SQUARE-ROOT COARSENING BY EVOLUTIONARY TEXTURE SELECTION

Result to be derived
Faceted grains of initial mean width d₀ and tilts between −a₀ and a₀ compete in a two-dimensional film. After a height h with a₀h/d₀ → ∞:
  mean width  d = C √(d₀a₀h),  √(2/π) ≤ C ≤ 2/√π
  mean surviving tilt  ⟨|a|⟩ = K C √(d₀a₀/h),  1/2 ≤ K ≤ 1
C and K are pure numbers, the same for every d₀ and a₀ of the model.

1. PREMISES AND CONVENTIONS

Coordinates: x along the substrate, z upward. The film is uniform in the third direction. Angles are in radians. Tilt a is the angle between a grain's tip direction and z, positive toward +x.

P1. Facets. The top of each grain is a wedge of two facets, whose normals lie at angles ±β from the tip direction. a₀ < β and a₀ + β < π/2, so the tip is the highest point of its wedge.

P2. Self-limiting growth. Each deposition cycle adds the same thickness g, measured along the facet normal, to every exposed facet.

P3. Start. Growth is counted from the level z = 0 at which the film has crystallised. Tips start there at random, independent positions (a Poisson process) with mean spacing d₀. Tilts are independent and uniform in (−a₀, a₀).

P4. Small tilt. a₀ ≪ 1. Tip positions are kept to first order in tilt. Second-order height differences decide which of two meeting tips is higher.

P5. Burial. When two living tips meet, the lower one is buried. A grain that has lost its tip plays no further part.

Definition: n(h) is the number of living tips per unit length at height h, and the mean grain width is d(h) = 1/n(h).

2. FROM FACETS TO STRAIGHT TIP LINES

After N cycles each facet has moved by p = Ng. For a wedge that starts at the origin the two facet lines are

  x sin(a+β) + z cos(a+β) = p
  x sin(a−β) + z cos(a−β) = p

Try x = r sin a, z = r cos a. Both left sides become r cos β, so r = p/cos β. The tip therefore moves straight along its tilt direction. To first order in tilt:

  h = Ng/cos β,  x(h) = x(0) + a h        (1)

Which tip is higher? Tips i and j have heights h cos aᵢ and h cos aⱼ. To second order

  zⱼ − zᵢ = h (aᵢ² − aⱼ²)/2        (2)

The tip with the smaller |a| is higher. It wins the meeting.

How near must the tips come? At horizontal distance ξ from tip j its facet has dropped by ξ tan β, to leading order. It reaches tip i at

  ξ = h (aᵢ² − aⱼ²)/(2 tan β)        (3)

P5 sets this distance to zero. Section 7 compares it with the grain width.

The film is now a set of points on a line. Point i moves with slope aᵢ as h increases. When two points meet, the one with larger |a| disappears.

3. THE STARTING POINTS IN THE (x, a) PLANE

Tips have density 1/d₀ per length, spread uniformly over a tilt range 2a₀. They form a uniform Poisson process in the (x, a) plane with density

  λ = 1/(2a₀d₀)        (4)

Let S(a, h) be the probability that a tip of tilt a is alive at height h. By the Slivnyak–Mecke theorem for Poisson processes, the other tips seen from a chosen tip form the same Poisson process, and

  n(h) = λ ∫ S(a, h) da,  a from −a₀ to a₀        (5)

Mirror symmetry gives S(−a, h) = S(a, h). Take a > 0 from here on, and put the chosen tip at x = 0.

4. SURVIVAL DEPENDS ON ONE VARIABLE

Step 1. The chosen tip can be buried by a tip with |b| < a and by no other. Whether that tip is still alive depends in turn on tips of still smaller |tilt|. Tips with |b| > a therefore have no influence on S(a, h), and a₀ enters S through λ alone.

Step 2. Rescale: x = a h X, b = a B, z = h Z. The line x + bz becomes X + BZ, the chosen tip has slope 1, and the height range is 0 < Z < 1. The order of the |B| equals the order of the |b|, so the burial rule is unchanged. The density per unit X and unit B is λ · (ah) · a. Hence

  S(a, h) = s(q),  q = λ h a²        (6)

The function s contains no further parameter.

5. TWO BOUNDS ON SURVIVAL

A tip with |b| < a has b < a. If it starts to the left of the chosen tip, it falls further behind. If it starts to the right, at x > 0, the gap closes at the rate a − b. Burial therefore comes from the right.

Lower bound
The chosen tip certainly survives if no line with |b| < a meets its line below h. A line from x with slope b meets it below h if 0 < x < (a − b)h. The mean number of such starting points is

  m₁ = λh ∫ (a − b) db = 2λha² = 2q,  b from −a to a        (7)

A Poisson count of mean m₁ is zero with probability exp(−m₁). So s(q) ≥ exp(−2q).

This is a bound because a tip counted in m₁ may itself be buried before it reaches the chosen tip.

Upper bound
Take a tip j with |b| < a that starts at x > 0. Follow its line. If j is buried, switch to the line of the tip that buried it, and so on. This succession path has three properties:
- It is continuous, because a switch happens where two tips meet.
- At each height it sits on a living tip.
- Its slope never exceeds |b|, because each successor has a smaller |tilt| than its predecessor.

At height h the path lies at or to the left of x + |b|h. The line of the chosen tip is then at ah. If x < (a − |b|)h, the chosen line has crossed the path by height h. At the crossing it meets a living tip of smaller |tilt|. The chosen tip is buried there, unless it was buried earlier.

Survival thus requires that no starting point with |b| < a lies in 0 < x < (a − |b|)h. The mean number of such points is

  m₂ = λh ∫ (a − |b|) db = λha² = q,  b from −a to a        (8)

So s(q) ≤ exp(−q). Together:

  exp(−2q) ≤ s(q) ≤ exp(−q)        (9)

6. MEAN WIDTH AND TILT

Square-root law
Put y = a√(λh) in (5), and define

  u = a₀h/d₀        (10)

The upper limit a = a₀ becomes y = √(u/2), and

  n(h) = 2 √(λ/h) ∫ s(y²) dy,  y from 0 to √(u/2)        (11)

By (9) the integrand is at most exp(−y²), so the integral converges as u → ∞. Call J = 2∫ s(y²) dy over 0 < y < ∞. With (4),

  n = J/√(2a₀d₀h),  d = C √(d₀a₀h),  C = √2/J        (12)

The exponent 1/2 follows from (6) and convergence. It needs no knowledge of the shape of s.

Bounds on C
Insert (9). The two Gaussian integrals give √(π/2) ≤ J ≤ √π. Hence

  √(2/π) ≤ C ≤ 2/√π        (13)

In numbers C lies between 0.798 and 1.13.

Bounds at finite u
Integrate (9) over −a₀ < a < a₀ with (4):

  √(π/(4a₀d₀h)) erf(√u) ≤ n ≤ √(π/(2a₀d₀h)) erf(√(u/2))        (14)

The inverse bounds the width:

  d₀ √(2u/π)/erf(√(u/2)) ≤ d ≤ d₀ √(4u/π)/erf(√u)        (15)

For u → 0 both sides tend to d₀, the starting width. For u → ∞ both error functions tend to 1, and (13) returns.

Surviving tilt
The mean |tilt| of living tips is

  ⟨|a|⟩ = (2λ/n) ∫ a s(λha²) da,  a from 0 to a₀        (16)

Since 1/n = d, the ratio of mean drift to mean width is

  h⟨|a|⟩/d = 2λh ∫ a s(λha²) da = 2 ∫ y s(y²) dy        (17)

The y integral runs from 0 to √(u/2). Insert (9):

  (1 − exp(−u))/2 ≤ h⟨|a|⟩/d ≤ 1 − exp(−u/2)        (18)

For u → ∞ the ratio tends to a pure number K with 1/2 ≤ K ≤ 1. With (12),

  ⟨|a|⟩ = K C √(d₀a₀/h)        (19)

The survivors have drifted, on average, by between one half and one mean width.

Sharp-cutoff estimate
Replace s by a step: tips with |a| < θ live, the others are buried. Then n = 2λθ, so

  d = d₀a₀/θ        (20)

Let the marginal tip drift by one mean width, hθ = d. Substitution gives

  θ = √(d₀a₀/h),  d = √(d₀a₀h)        (21)

This needs θ ≤ a₀, that is u ≥ 1. The estimate has C = 1, inside (13). The living tilts are uniform up to θ, so their mean |tilt| is θ/2 and K = 1/2, the lower end of its allowed range.

Both bounds on the mean width start out flat near d₀ and bend into parallel lines of slope 1/2, and the sharp-cutoff estimate runs between them once u exceeds about 1.6. Plotted on logarithmic axes are the bounds (15) and the estimate (21), each divided by d₀, against u; the vertical line marks u = 1, below which the estimate does not apply. In these scaled variables no parameter remains to be fixed, so the curves hold for every d₀ and a₀ of the model.

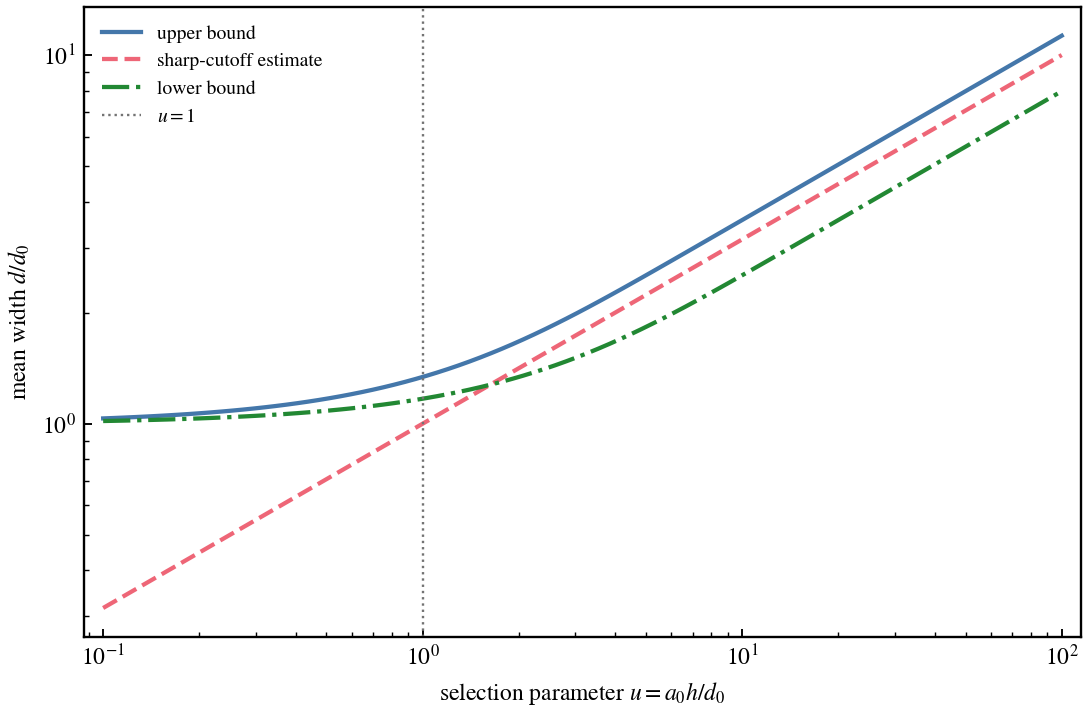

7. CONSISTENCY OF POINT CONTACT

Apply (3) to a tip at the cutoff tilt θ that meets an upright tip:

  ξ = hθ²/(2 tan β) = d₀a₀/(2 tan β)        (22)

The height has cancelled. Divide by d from (21):

  ξ/d = √(d₀a₀/h)/(2 tan β) = θ/(2 tan β)        (23)

At fixed β this ratio falls as h^(−1/2). For tips at the cutoff tilt, the contact distance set to zero in P5 becomes small compared with the grain width as the film thickens.

8. NUMERICAL ILLUSTRATION: ANATASE TiO₂ COLUMNS AFTER EARLY CRYSTALLISATION

The columns are represented by a two-dimensional model film that obeys P1–P5. Its parameters are assumed, and the results are the model's.

Inputs
- initial mean width d₀ = 5 nm (assumed)
- tilt half-range a₀ = 0.2 rad (assumed)
- facet angle β = 0.8 rad (assumed)
- facet growth per cycle g = 0.04 nm (assumed)
- cycles after crystallisation N = 5000 (given)

Height, from (1)
h = Ng/cos β = 287 nm.

Selection parameter, from (10)
u = a₀h/d₀ = 11.5.

Width
Sharp-cutoff estimate (21): d = √(d₀a₀h) = 16.9 nm.
Bounds (15): 13.5 nm ≤ d ≤ 19.1 nm.
Even the lower bound is more than twice the initial width.

Tilt
Cutoff (21): θ = √(d₀a₀/h) = 0.0590 rad, or 3.38°.
Bounds on the mean |tilt|, from (15) and (18): 0.0236 rad ≤ ⟨|a|⟩ ≤ 0.0664 rad.
The initial mean |tilt| was a₀/2 = 0.100 rad. The upper bound lies below it, so the texture has sharpened.

Contact distance, from (22)
ξ = 0.486 nm, less than a twentieth of the lower bound on d.

Final result: after 5000 cycles the model columns have a mean width between 13.5 nm and 19.1 nm, with the sharp-cutoff estimate at 16.9 nm.